# Apparent vaporisation enthalpy of an oligomeric precursor

## Problem

Liquid trimethylaluminium is represented by a model whose vapour contains two species, the monomer M = Al(CH₃)₃ and the dimer M₂ = Al₂(CH₃)₆. A carrier gas is saturated over the liquid, and the precursor it carries is collected and weighed.

**Premises.**

- The condensed phase is pure, and its Gibbs energy does not depend on pressure.
- The vapour is an ideal gas mixture in equilibrium with the liquid.
- The vaporisation enthalpies are independent of temperature.

**Conventions.** $p_j$ is the partial pressure of the $j$-mer. $H_j$ is the enthalpy of $j\,\mathrm{M(l)} \to \mathrm{M}_j\mathrm{(g)}$ per mole of $j$-mer, where M(l) is one formula unit of the liquid in its internal equilibrium. Further, $x = 1/T$, and $p^\circ$ is a fixed standard pressure.

**Data.** All thermochemical values are assumed parameters of the model:

| Quantity | Assumed value |
|---|---|
| $H_1$ | 62 kJ/mol |
| $H_2$ | 40 kJ/mol |
| $p_1$ at $T_0$ = 350 K | 1 kPa |
| $p_2$ at $T_0$ = 350 K | 15 kPa |

**Tasks.**

(a) Find the pressure that transpiration measures.
(b) Derive the slope and curvature of its logarithm against $1/T$ for any set of oligomers.
(c) Solve the monomer–dimer model in closed form and compare it with (b).
(d) Evaluate the model at 320 K, 350 K and 380 K.
(e) Find the enthalpy obtained from the two outer temperatures, and the deviation of the plot from a straight line.
(f) Distinguish the apparent enthalpy from the slope of the total vapour pressure and from the heat absorbed per mole of M.

## Solution

### (a) The measured pressure

Let $V$ be the volume of the saturated gas, carrier included, at the saturator temperature $T$ and the total pressure there. It contains $n_j = p_jV/(RT)$ moles of $j$-mer. Each $j$-mer has the mass of $j$ monomers, so with the monomer molar mass $M_1$ the collected mass is

$$m = M_1\sum_j j\,n_j = \frac{M_1V}{RT}\sum_j j\,p_j .$$

Evaluating this mass as if the vapour were monomeric gives the apparent pressure

$$P \equiv \frac{mRT}{M_1V} = \sum_j j\,p_j .$$

Evaluation with the dimer's molar mass would give $P/2$. The constant factor shifts $\ln P$ and leaves its slope and curvature unchanged.

### (b) The general statement

For $j\,\mathrm{M(l)} \to \mathrm{M}_j\mathrm{(g)}$ the equilibrium constant is $p_j/p^\circ$. The van 't Hoff equation therefore gives

$$\frac{d\ln (p_j/p^\circ)}{dx} = -\frac{H_j}{R}.$$

Differentiating the sum $P$ term by term yields

$$\frac{d\ln (P/p^\circ)}{dx} = \frac{1}{P}\sum_j j\,\frac{dp_j}{dx} = -\frac{1}{R}\,\frac{\sum_j j\,p_jH_j}{\sum_j j\,p_j}.$$

The apparent enthalpy is defined by $H_\mathrm{app} = -R\,d\ln(P/p^\circ)/dx$. With the weights $w_j = j\,p_j/P$, which sum to one,

$$\boxed{H_\mathrm{app} = \sum_j w_jH_j = \frac{\sum_j j\,p_jH_j}{\sum_j j\,p_j}}$$

The weight $w_j$ is the fraction of the transported formula units that travel as $j$-mers.

For the curvature, the logarithmic derivative of $w_j$ is that of $p_j$ minus that of $P$:

$$\frac{dw_j}{dx} = \frac{w_j\,(H_\mathrm{app}-H_j)}{R}.$$

Multiplying by $H_j$ and summing,

$$\frac{dH_\mathrm{app}}{dx} = \frac{1}{R}\Big(H_\mathrm{app}^2-\sum_j w_jH_j^2\Big) = -\frac{\mathrm{Var}_w(H)}{R},$$

and therefore

$$\boxed{\frac{d^2\ln (P/p^\circ)}{dx^2} = \frac{\mathrm{Var}_w(H)}{R^2} \ge 0}$$

Since $dx/dT = -1/T^2$, the same result reads

$$\frac{dH_\mathrm{app}}{dT} = \frac{\mathrm{Var}_w(H)}{RT^2}.$$

The apparent enthalpy thus rises with temperature whenever two species present have different $H_j$, although each $H_j$ is constant.

### (c) The monomer–dimer model in closed form

Let $y = 1/T-1/T_0$, and let $p_{1,0}$ and $p_{2,0}$ be the partial pressures at $T_0$. Integration of the van 't Hoff equations gives

$$P = p_{1,0}\,e^{-H_1y/R} + 2p_{2,0}\,e^{-H_2y/R}.$$

Define half the logarithm of the ratio of the two terms:

$$u = \frac12\ln\frac{2p_2}{p_1} = \frac12\ln\frac{2p_{2,0}}{p_{1,0}} + \frac{(H_1-H_2)\,y}{2R}.$$

Taking out the geometric mean of the two terms leaves $e^{-u}+e^{u}$, so

$$P = 2\sqrt{2p_{1,0}\,p_{2,0}}\;e^{-(H_1+H_2)y/(2R)}\cosh u .$$

Because $du/dy = (H_1-H_2)/(2R)$, two differentiations of $\ln(P/p^\circ)$ give

$$H_\mathrm{app} = \frac{H_1+H_2}{2}-\frac{H_1-H_2}{2}\tanh u,$$

$$\frac{d^2\ln (P/p^\circ)}{dx^2} = \left(\frac{H_1-H_2}{2R}\right)^2\frac{1}{\cosh^2u}.$$

**Comparison with (b).** The dimer weight is

$$f = w_2 = \frac{2p_2}{p_1+2p_2} = \frac{1+\tanh u}{2}.$$

The general mean is $(1-f)H_1+fH_2$. Inserting $f$ reproduces the closed form for $H_\mathrm{app}$. The variance of a quantity with two values is $f(1-f)(H_1-H_2)^2$, and $f(1-f) = 1/(4\cosh^2u)$. This reproduces the closed form for the curvature, so the two routes agree identically.

**Bound on the curvature.** Since $\cosh u\ge1$, the curvature cannot exceed $(H_1-H_2)^2/(4R^2)$, which is 1.75 × 10⁶ K$^2$ for the assumed enthalpies. The bound is reached at $u=0$, that is at $p_1 = 2p_2$, where monomers and dimers carry equal amounts of precursor.

**Consistency with the gas equilibrium.** For $\mathrm{M_2(g)}\to2\,\mathrm{M(g)}$ the constant is $p_1^2/(p_2p^\circ)$. Its van 't Hoff enthalpy is $2H_1-H_2$, or 84 kJ per mole of dimer in the model.

### (d) Numerical values

| $T$ / K | $p_1$ / kPa | $p_2$ / kPa | $P$ / kPa | $f$ | $H_\mathrm{app}$ / (kJ/mol) | curvature / K$^2$ |
|---|---|---|---|---|---|---|
| 320 | 0.136 | 4.13 | 8.41 | 0.984 | 40.36 | 1.11 × 10⁵ |
| 350 | 1 | 15 | 31 | 0.968 | 40.71 | 2.19 × 10⁵ |
| 380 | 5.38 | 44.4 | 94.2 | 0.943 | 41.26 | 3.77 × 10⁵ |

As a check at 350 K, the closed form has $u$ = 1.70 and gives $H_\mathrm{app}$ = 40.71 kJ/mol, equal to the weighted mean in the table. The curvature there is a fraction 0.125 of its bound.

The standard deviation of $H_j$ at 350 K is 3.89 kJ/mol. Its square gives a temperature coefficient of

$$\frac{dH_\mathrm{app}}{dT} = \frac{\mathrm{Var}_w(H)}{RT_0^2},$$

which equals 14.8 J/(mol K).

### (e) Two temperatures and the deviation from a line

Let $a$ and $b$ denote 320 K and 380 K. The straight line through these two points gives

$$H_{ab} = \frac{R\ln(P_b/P_a)}{x_a-x_b} = \frac{1}{x_a-x_b}\int_{x_b}^{x_a}H_\mathrm{app}\,dx .$$

The second form follows by integrating the definition of $H_\mathrm{app}$. The two-point enthalpy is therefore the average of $H_\mathrm{app}$ over $1/T$. Its value is 40.72 kJ/mol, between the two outer entries of the table.

Positive curvature places the line above the curve inside the interval. At the midpoint $x_m = (x_a+x_b)/2$, or $T_m$ = 347.4 K, the height difference is

$$D = \frac12\ln\frac{P_aP_b}{P_m^2} = \frac12\ln\frac{\cosh u_a\cosh u_b}{\cosh^2u_m}.$$

The second form holds because the part of $\ln(P/p^\circ)$ linear in $x$ cancels. The model gives $D$ = 0.00650. Interpolation along the line thus overestimates $P_m$ by the relative amount $e^D-1$, which is 0.652 percent.

### (f) Three enthalpies that must be kept apart

**Transpiration** weights $H_j$ by $j\,p_j$ and gives $H_\mathrm{app}$ = 40.71 kJ/mol at 350 K.

**The total vapour pressure** is $p_\mathrm{tot} = \sum_jp_j$. Differentiation of its logarithm gives

$$-R\,\frac{d\ln(p_\mathrm{tot}/p^\circ)}{dx} = \frac{\sum_jp_jH_j}{\sum_jp_j},$$

which is 41.38 kJ/mol at the same temperature. It is the larger of the two because $H_1>H_2$ and the factor $j$ is absent, which gives the monomer more weight.

Temperature $T$ runs from 320 K to 380 K in the plot of these two enthalpies, with $H_1$ = 62 kJ/mol, $H_2$ = 40 kJ/mol and the partial pressures at $T_0$ = 350 K fixed at $p_{1,0}$ = 1 kPa and $p_{2,0}$ = 15 kPa. Both enthalpies rise with temperature, and the one from the total vapour pressure lies above $H_\mathrm{app}$ by a gap that widens. The horizontal line marks the two-point value $H_{ab}$ from part (e), which $H_\mathrm{app}$ crosses inside the interval.

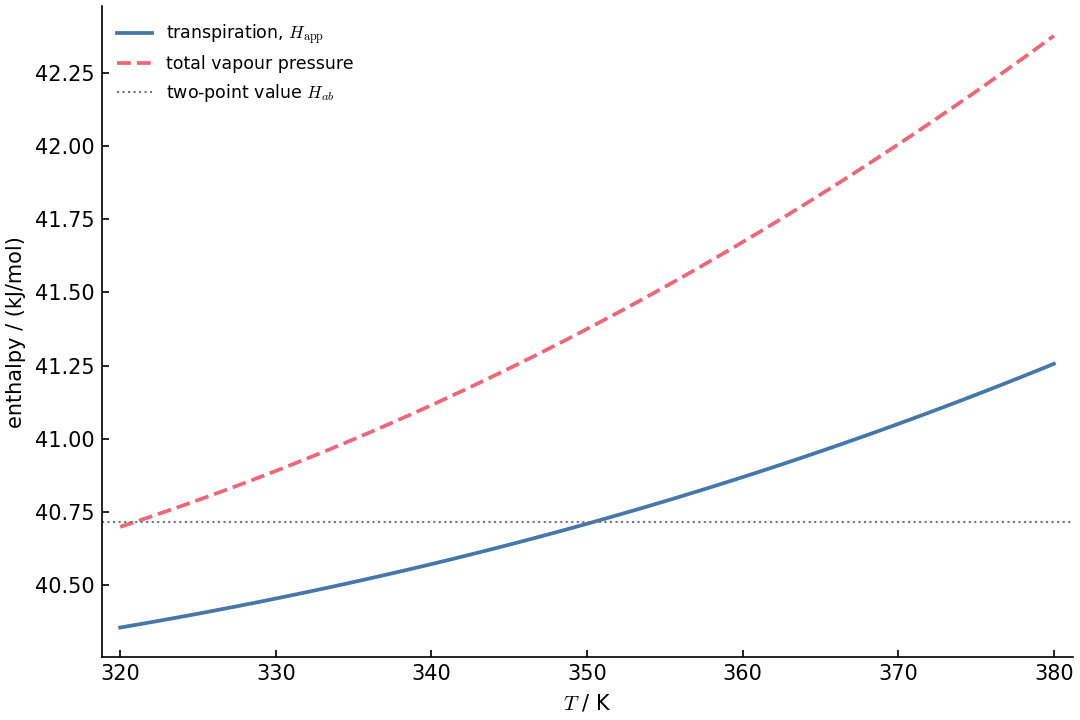

**The heat absorbed per mole of M carried away** at constant temperature and pressure is the total vaporisation enthalpy divided by the number of formula units:

$$q = \frac{\sum_jn_jH_j}{\sum_jj\,n_j} = \frac{\sum_jp_jH_j}{\sum_jj\,p_j}.$$

This equals 21.35 kJ/mol. The factor $j$ appears in the denominator alone, because $H_j$ refers to one mole of $j$-mer, which holds $j$ moles of M. The transpiration slope is therefore not the heat demand per mole of M. In this model, $H_\mathrm{app}-q = p_2H_2/(p_1+2p_2) = fH_2/2$, which is 19.35 kJ/mol at 350 K.